\section{Charging potential of a buried insulator exposed at a trench floor}

A trench etched through a conducting silicon layer ends on a buried insulator. Once exposed, the insulator stores the charge of the ions and electrons that reach it. The walls intercept part of an isotropic electron flux and none of a vertical ion flux, so a steady state requires a positive floor potential that turns back the surplus ions. This appendix derives that potential in four steps: the electron flux on the floor, the ion flux that passes a given potential barrier, the barrier that balances the two, and a proof that the top of this barrier lies on the floor.

\subsection{Conventions and premises}

The trench is the gap between two neighbouring fingers of a comb. It has width $w$ and depth $h$, and its aspect ratio is
\begin{equation}
\Lambda=\frac{h}{w}.
\label{eq:aspect}
\end{equation}
The coordinate $x$ runs across the gap from its midplane, $y$ runs along it, and $z$ points upward from the floor. The floor is at $z=0$, the mouth at $z=h$, and the walls at $x=\pm w/2$. The elementary charge is $e>0$. The electrostatic potential is $\phi(x,z)$, the floor potential is $V(x)=\phi(x,0)$, and its value at the centre is $V_{\mathrm c}=V(0)$. A flux is a number of particles per unit time and per unit horizontal area. The model consists of the following premises.

\begin{itemize}
\item[(P1)] The walls are vertical, the floor is flat, and the shape is fixed. The trench is infinitely long, and no quantity depends on $y$.

\item[(P2)] The walls are conductors held at $\phi=0$. They absorb the particles that strike them and pass the charge to a reservoir; any passivation film on them holds no charge. The plane of the mouth is also taken to be at $\phi=0$, and the incoming particles are specified on that plane.

\item[(P3)] The floor absorbs the particles that reach it and keeps their charge where they land. It conducts neither along its surface nor through its thickness, and it emits no charged particles.

\item[(P4)] There are no collisions and no space charge in the gap, so $\phi$ obeys Laplace's equation there. The potential is bounded, and it is continuous up to the boundary except at the two lower corners, where it may jump between floor and wall.

\item[(P5)] The electrons entering the mouth are isotropic: over the downward hemisphere their velocity distribution depends on speed and not on direction.

\item[(P6)] The ions carry charge $+e$ and enter vertically. Their flux is spread uniformly in kinetic energy between $E_1$ and $E_2$, with $0\le E_1<E_2$. The width of the spread is $\Delta E=E_2-E_1$.

\item[(P7)] The incoming electron and ion fluxes are constant in time, uniform over the mouth, and equal. Their common value $\Gamma_0$ is the flux of either species on an open surface at $\phi=0$.

\item[(P8)] Deflection by the field is neglected. An electron follows the straight line on which it entered until it meets a surface. An ion stays on its vertical line, along which the vertical component of the field changes its speed.
\end{itemize}

A steady state is a floor potential $V(x)$ for which the surface charge density is constant in time at each point $|x|<w/2$.

\subsection{Electron flux on the floor}

Let $f(v)$ be the number of electrons per unit volume and per unit volume of velocity space at the mouth, and let $\theta$ be the angle between an electron's velocity and the downward vertical. Electrons with speeds in $dv$ and directions in the solid angle $d\Omega$ have density $f(v)\,v^2\,dv\,d\Omega$ and cross the mouth with normal speed $v\cos\theta$. Their flux is therefore
\begin{equation}
d\Gamma=f(v)\,v^3\,dv\,\cos\theta\,d\Omega .
\label{eq:dgamma}
\end{equation}
By (P5) the integrals over speed and direction separate. With $d\Omega=\sin\theta\,d\theta\,d\chi$, where $\chi$ is the azimuth, the total incoming flux is
\begin{equation}
\Gamma_0=\int_0^\infty f v^3\,dv\int_0^{2\pi}d\chi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta
=\pi\int_0^\infty f v^3\,dv .
\label{eq:gamma0}
\end{equation}
Integrating Eq.~\eqref{eq:dgamma} over speed and using Eq.~\eqref{eq:gamma0} gives the cosine law
\begin{equation}
\frac{d\Gamma}{d\Omega}=\frac{\Gamma_0}{\pi}\cos\theta .
\label{eq:cosine}
\end{equation}
Under (P8) the landing point of an electron is fixed by its entry point and direction. The distribution of speeds thus enters the floor flux through $\Gamma_0$ and in no other way.

Consider an element $dS$ of the floor at $(x,0,0)$ and an element $dS'=dx'\,dy'$ of the mouth at $(x',y',h)$. Their distance $r$ and the inclination of the line joining them satisfy
\begin{equation}
r^2=(x'-x)^2+y'^2+h^2,\qquad \cos\theta=\frac{h}{r}.
\label{eq:ray}
\end{equation}
The gap is convex, so this line meets no wall. Seen from $dS'$, the floor element subtends the solid angle $d\Omega=dS\cos\theta/r^2$. By Eq.~\eqref{eq:cosine}, the number of electrons that pass from $dS'$ to $dS$ per unit time is $(\Gamma_0/\pi)\cos^2\theta\,dS\,dS'/r^2$. The walls return no electrons, by (P2), so the whole electron flux on the floor follows by dividing by $dS$ and integrating over the mouth:
\begin{equation}
\Gamma_{\mathrm e}(x)=\Gamma_0F(x),\qquad
F(x)=\frac{h^2}{\pi}\int_{-w/2}^{w/2}dx'\int_{-\infty}^{\infty}
\frac{dy'}{\left[(x'-x)^2+y'^2+h^2\right]^2}.
\label{eq:viewdef}
\end{equation}
The dimensionless function $F$ is the view factor of the mouth from the floor point $x$.

For the inner integral put $s^2=(x'-x)^2+h^2$ and substitute $y'=s\tan\alpha$:
\begin{equation}
\int_{-\infty}^{\infty}\frac{dy'}{(s^2+y'^2)^2}
=\frac{1}{s^3}\int_{-\pi/2}^{\pi/2}\cos^2\alpha\,d\alpha=\frac{\pi}{2s^3}.
\label{eq:inner}
\end{equation}
With $u=x'-x$, the remaining integrand is half the derivative of an odd function $g$:
\begin{equation}
g(u)=\frac{u}{\sqrt{u^2+h^2}},\qquad
g'(u)=\frac{h^2}{(u^2+h^2)^{3/2}}.
\label{eq:g}
\end{equation}
Let $a=w/2-x$ and $b=w/2+x$ be the distances from the floor point to the two walls. The variable $u$ runs from $-b$ to $a$, and hence
\begin{equation}
F(x)=\frac{g(a)-g(-b)}{2}
=\frac12\left[\frac{a}{\sqrt{a^2+h^2}}+\frac{b}{\sqrt{b^2+h^2}}\right].
\label{eq:view}
\end{equation}
Each term in the bracket is non-negative and less than one, and the two do not vanish together, so $0<F<1$ across the floor. At the centre $a=b=w/2$, and Eq.~\eqref{eq:aspect} gives
\begin{equation}
F_{\mathrm c}=F(0)=\frac{w/2}{\sqrt{w^2/4+h^2}}=\frac{1}{\sqrt{1+4\Lambda^2}}.
\label{eq:centre}
\end{equation}

The barrier argument below needs the curvature of $F$. Differentiating Eq.~\eqref{eq:g} once more gives $g''(u)=-3h^2u/(u^2+h^2)^{5/2}$. Since $da/dx=-1$ and $db/dx=1$,
\begin{equation}
F''(x)=-\frac{3h^2}{2}\left[\frac{a}{(a^2+h^2)^{5/2}}+\frac{b}{(b^2+h^2)^{5/2}}\right].
\label{eq:curv}
\end{equation}
This is negative across the floor. Being even and concave, $F$ has its maximum at the centre. Each denominator in Eq.~\eqref{eq:curv} is at least $h^5$, and $a+b=w$, so
\begin{equation}
0<-F''(x)\le\frac{3w}{2h^3}=\frac{3}{2\Lambda h^2}.
\label{eq:curvbound}
\end{equation}

\subsection{Ion flux on the floor}

By (P8) an ion of mass $M$ keeps its coordinate $x$ and obeys $M\,dv_z/dt=-e\,\partial\phi/\partial z$. In a static potential, multiplication by $v_z=dz/dt$ shows that $\frac12Mv_z^2+e\phi$ is constant along the path. The ion enters with kinetic energy $E$ at a point where $\phi=0$, so
\begin{equation}
\tfrac12Mv_z^2=E-e\phi(x,z).
\label{eq:energy}
\end{equation}
It reaches the floor if the right-hand side stays positive all the way down, and it turns back if that side would become negative. The deciding quantity is the highest potential on its line,
\begin{equation}
B(x)=\max_{0\le z\le h}\phi(x,z),
\label{eq:barrier}
\end{equation}
which will be called the barrier. The maximum exists for $|x|<w/2$ because $\phi$ is continuous on the closed segment, by (P4). The floor point belongs to the segment, so
\begin{equation}
V(x)\le B(x).
\label{eq:VleB}
\end{equation}
Ions with $E>eB(x)$ land. Ions with $E<eB(x)$ retrace their line and leave through the mouth. The single energy $E=eB(x)$ carries no flux in a continuous distribution.

Vertical lines neither converge nor meet the walls, so the ion flux on the floor is the part of the incoming flux that passes the barrier. By (P6) and (P7), the incoming flux per unit energy is $\Gamma_0/\Delta E$ between $E_1$ and $E_2$ and zero elsewhere. Integrating it over $E>eB$ gives
\begin{equation}
\Gamma_{\mathrm i}(x)=\Gamma_0\times
\begin{cases}
1, & eB(x)\le E_1,\\[4pt]
\dfrac{E_2-eB(x)}{\Delta E}, & E_1<eB(x)<E_2,\\[8pt]
0, & eB(x)\ge E_2 .
\end{cases}
\label{eq:ionflux}
\end{equation}

\subsection{Local current balance}

By (P3) the surface charge density $\sigma$ at a floor point changes through the particles arriving at that point:
\begin{equation}
\frac{\partial\sigma}{\partial t}=e\left[\Gamma_{\mathrm i}(x)-\Gamma_{\mathrm e}(x)\right].
\label{eq:sigma}
\end{equation}
A steady state therefore requires $\Gamma_{\mathrm i}=\Gamma_{\mathrm e}$ point by point. On the first branch of Eq.~\eqref{eq:ionflux} the right-hand side of Eq.~\eqref{eq:sigma} equals $e\Gamma_0(1-F)$, which is positive. On the third branch it equals $-e\Gamma_0F$, which is negative. The balance must then lie on the middle branch, where it reads
\begin{equation}
\Gamma_0\,\frac{E_2-eB(x)}{\Delta E}=\Gamma_0F(x).
\label{eq:balance}
\end{equation}
The common flux $\Gamma_0$ cancels. Solving for the barrier gives
\begin{equation}
B(x)=U(x),\qquad eU(x)\equiv E_2-\Delta E\,F(x).
\label{eq:U}
\end{equation}
Because $0<F<1$, the function $eU$ lies strictly between $E_1$ and $E_2$, as the middle branch requires. Equation~\eqref{eq:U} is thus necessary and sufficient for a steady state. It places the barrier at the energy above which the fraction $F(x)$ of the ion flux lies.

\subsection{The top of the barrier lies on the floor}

Equation~\eqref{eq:U} fixes the barrier, whereas the quantity sought is the floor potential. Since $F$ is greatest at the centre, $U$ is least there. It must therefore be shown that the more positive parts of the floor on either side do not raise the potential above the centre to a value exceeding $V_{\mathrm c}$.

By (P2) and (P4), the potential is the bounded solution of
\begin{equation}
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial z^2}=0,\qquad
\phi(x,0)=V(x),\qquad \phi(\pm w/2,z)=\phi(x,h)=0 .
\label{eq:laplace}
\end{equation}
Introduce the comparison function
\begin{equation}
\psi(x,z)=U(x)\cos\frac{\pi z}{2h}.
\label{eq:psi}
\end{equation}
It equals $U$ on the floor, is non-negative on the walls, and vanishes on the mouth. Its Laplacian is
\begin{equation}
\nabla^2\psi=\left[U''(x)-\frac{\pi^2}{4h^2}\,U(x)\right]\cos\frac{\pi z}{2h}.
\label{eq:lappsi}
\end{equation}
The cosine is non-negative in the gap. From Eqs.~\eqref{eq:U} and \eqref{eq:curvbound}, $eU''=-\Delta E\,F''\le 3\Delta E/(2\Lambda h^2)$, and also $U(x)\ge U(0)$. The bracket in Eq.~\eqref{eq:lappsi} is consequently at most
\begin{equation}
\frac{1}{eh^2}\left[\frac{3\Delta E}{2\Lambda}-\frac{\pi^2}{4}\,eU(0)\right].
\label{eq:bracket}
\end{equation}
It follows that $\nabla^2\psi\le0$ throughout the gap whenever
\begin{equation}
eU(0)=E_2-\frac{\Delta E}{\sqrt{1+4\Lambda^2}}\;\ge\;\frac{6\,\Delta E}{\pi^2\Lambda}.
\label{eq:condition}
\end{equation}
This condition is assumed from here on.

Now take any floor potential with $V(x)\le U(x)$ and form the difference $\psi-\phi$. It is bounded, and its Laplacian is non-positive because $\phi$ is harmonic. It equals $U-V\ge0$ on the floor, is non-negative on the walls, and is zero on the mouth. The extended minimum principle states that a bounded superharmonic function on a bounded plane domain is non-negative inside if its boundary values are non-negative except at finitely many points. Here the excepted points are the two lower corners. Hence $\psi-\phi\ge0$, and
\begin{equation}
\phi(x,z)\le U(x)\cos\frac{\pi z}{2h}<U(x)\qquad\text{for }0<z\le h .
\label{eq:compare}
\end{equation}

This inequality gives both existence and uniqueness of the steady state. For existence, choose $V=U$. By Eq.~\eqref{eq:compare} the potential on each vertical line is below $U(x)$ above the floor, and it equals $U(x)$ on the floor. The barrier is then $B=U$, and Eq.~\eqref{eq:U} is satisfied.

For uniqueness, take any steady state. It has $B=U$ by Eq.~\eqref{eq:U}, and so $V\le U$ by Eq.~\eqref{eq:VleB}. Equation~\eqref{eq:compare} then applies and shows that the value $U(x)$ is not reached at any $z>0$. The maximum in Eq.~\eqref{eq:barrier} is attained somewhere on the segment, so it is attained at $z=0$. Therefore
\begin{equation}
eV(x)=E_2-\Delta E\,F(x).
\label{eq:profile}
\end{equation}
This floor potential is positive, and the minimum principle applied to $\phi$ itself gives $\phi\ge0$ in the gap. No electron meets a potential below that of its entry point, so energy conservation stops none of the electrons counted in Eq.~\eqref{eq:viewdef}.

Condition~\eqref{eq:condition} can be secured by the geometry alone. Dividing it by $\Delta E$ and using $E_2=E_1+\Delta E$ turns it into
\begin{equation}
\frac{E_1}{\Delta E}+1-\frac{1}{\sqrt{1+4\Lambda^2}}\ge\frac{6}{\pi^2\Lambda}.
\label{eq:condition2}
\end{equation}
The left-hand side increases with $\Lambda$ and the right-hand side decreases. The most restrictive case is $E_1=0$, for which the two sides cross once, at $\Lambda_*=1.06$. The condition therefore holds for every energy range allowed by (P6) when $\Lambda\ge\Lambda_*$.

\subsection{Result and consequences}

Setting $x=0$ in Eq.~\eqref{eq:profile} and inserting Eq.~\eqref{eq:centre} gives the steady potential of the floor centre relative to the walls:
\begin{equation}
\boxed{\,eV_{\mathrm c}=E_2-\frac{E_2-E_1}{\sqrt{1+4\Lambda^2}}\,}
\label{eq:result}
\end{equation}
It holds under premises (P1)--(P8) together with the sufficient condition~\eqref{eq:condition}. It contains neither $\Gamma_0$, nor the ion mass, nor the electron speeds. The thickness and permittivity of the insulator are absent too, because the balance fixes the potential without reference to the charge needed to produce it.

Written as $eV_{\mathrm c}=F_{\mathrm c}E_1+(1-F_{\mathrm c})E_2$, the result is a weighted mean of the two ends of the ion spectrum, with the view factor as the weight of the lower end. The potential rises with aspect ratio, since
\begin{equation}
e\,\frac{dV_{\mathrm c}}{d\Lambda}=\frac{4\Lambda\,\Delta E}{(1+4\Lambda^2)^{3/2}}>0 .
\label{eq:slope}
\end{equation}
To find its behaviour in a deep trench, write $F_{\mathrm c}=(1+t)^{-1/2}/(2\Lambda)$ with $t=1/(4\Lambda^2)$. The function $(1+t)^{-1/2}$ is convex and decreasing, so it lies between its tangent $1-t/2$ and $1$ for $t\ge0$. Thus
\begin{equation}
0\le eV_{\mathrm c}-\left(E_2-\frac{\Delta E}{2\Lambda}\right)\le\frac{\Delta E}{16\Lambda^3},
\label{eq:deep}
\end{equation}
and $eV_{\mathrm c}$ approaches the highest ion energy from below, with a deficit that falls as $1/\Lambda$.

The floor potential increases from the centre towards either wall. As a wall is approached, one of the distances $a$, $b$ tends to zero and the other to $w$, and Eq.~\eqref{eq:view} tends to $1/(2\sqrt{1+\Lambda^2})$. The limit $V_{\mathrm w}$ of the floor potential at the foot of the wall therefore satisfies
\begin{equation}
e(V_{\mathrm w}-V_{\mathrm c})=\Delta E\left[\frac{1}{\sqrt{1+4\Lambda^2}}-\frac{1}{2\sqrt{1+\Lambda^2}}\right].
\label{eq:edge}
\end{equation}
For large $\Lambda$ the two terms in the bracket expand as $1/(2\Lambda)-1/(16\Lambda^3)$ and $1/(2\Lambda)-1/(4\Lambda^3)$, so the leading term of the difference is $3\Delta E/(16\Lambda^3)$.

By Eq.~\eqref{eq:energy}, an ion that lands at the centre arrives with kinetic energy $\varepsilon=E-eV_{\mathrm c}$. The landing energies are spread uniformly from zero to $\varepsilon_{\max}$, with mean $\bar\varepsilon$, where
\begin{equation}
\varepsilon_{\max}=E_2-eV_{\mathrm c}=\frac{\Delta E}{\sqrt{1+4\Lambda^2}},\qquad
\bar\varepsilon=\frac{\varepsilon_{\max}}{2}.
\label{eq:landing}
\end{equation}
The kinetic energy that the ions deliver there per unit area and time is
\begin{equation}
P_{\mathrm c}=\frac{\Gamma_0}{\Delta E}\int_{eV_{\mathrm c}}^{E_2}(E-eV_{\mathrm c})\,dE
=\frac{\Gamma_0\,\Delta E}{2(1+4\Lambda^2)} .
\label{eq:power}
\end{equation}
An open surface at $\phi=0$ receives $P_0=\Gamma_0(E_1+E_2)/2$ from the ions, so
\begin{equation}
\frac{P_{\mathrm c}}{P_0}=\frac{E_2-E_1}{(E_1+E_2)(1+4\Lambda^2)} .
\label{eq:ratio}
\end{equation}
The view factor enters this ratio twice, once through the number of ions that land and once through their mean energy.

\subsection{Numerical illustration}

Take a model comb gap that obeys (P1)--(P8), with aspect ratio $\Lambda=15$ and ion energies from $E_1=30$~eV to $E_2=100$~eV, so that $\Delta E=70$~eV. The aspect ratio exceeds $\Lambda_*$, and condition~\eqref{eq:condition} is met: its left-hand side is 97.7~eV and its right-hand side is 2.84~eV.

The view factor at the floor centre, from Eq.~\eqref{eq:centre}, is $F_{\mathrm c}=0.03331$. The centre thus receives 3.33\% of the open-surface electron flux, and the floor must turn back 96.7\% of the ions aimed at that point. Equation~\eqref{eq:result} gives the potential that does so:
\begin{equation}
V_{\mathrm c}=100.00\ \mathrm{V}-2.33\ \mathrm{V}=97.67\ \mathrm{V}.
\label{eq:number}
\end{equation}
The deep-trench form $[E_2-\Delta E/(2\Lambda)]/e$ lies below this value by 1.30~mV, within the bound of Eq.~\eqref{eq:deep}. By Eq.~\eqref{eq:edge}, the floor potential rises by 3.87~mV from the centre to the foot of either wall.

The plot below shows $V_{\mathrm c}$, $V_{\mathrm w}$ and the deep-trench form against the aspect ratio, with $E_1=30$~eV and $E_2=100$~eV held fixed; for these energies condition~\eqref{eq:condition} is met over the whole range drawn. In a shallow trench the foot of the wall is several volts more positive than the centre, and the deep-trench form underestimates $V_{\mathrm c}$. Both differences fall as $1/\Lambda^3$ at large $\Lambda$, so the three curves merge well before the model gap at $\Lambda=15$, while their common deficit below $E_2/e$ falls only as $1/\Lambda$.

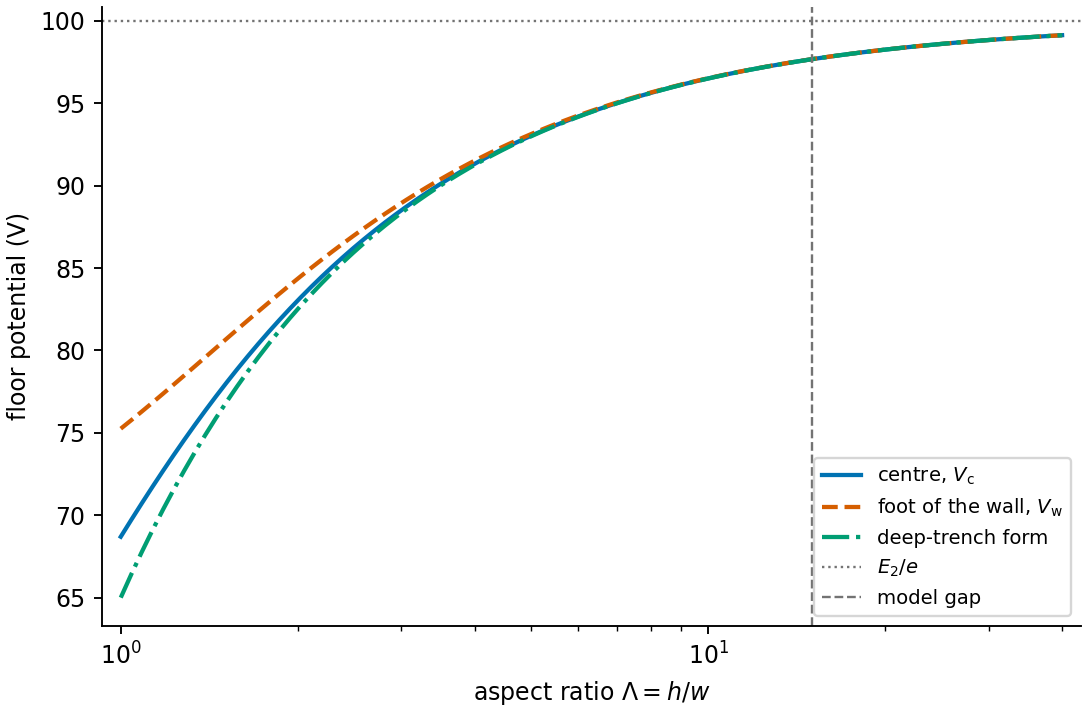

Ions enter the gap with a mean energy of 65~eV. By Eq.~\eqref{eq:landing}, those that reach the floor centre land with at most 2.33~eV and with a mean of 1.17~eV. By Eq.~\eqref{eq:ratio}, the ion energy flux at the centre of the charged floor is 0.0598\% of that on the open surface.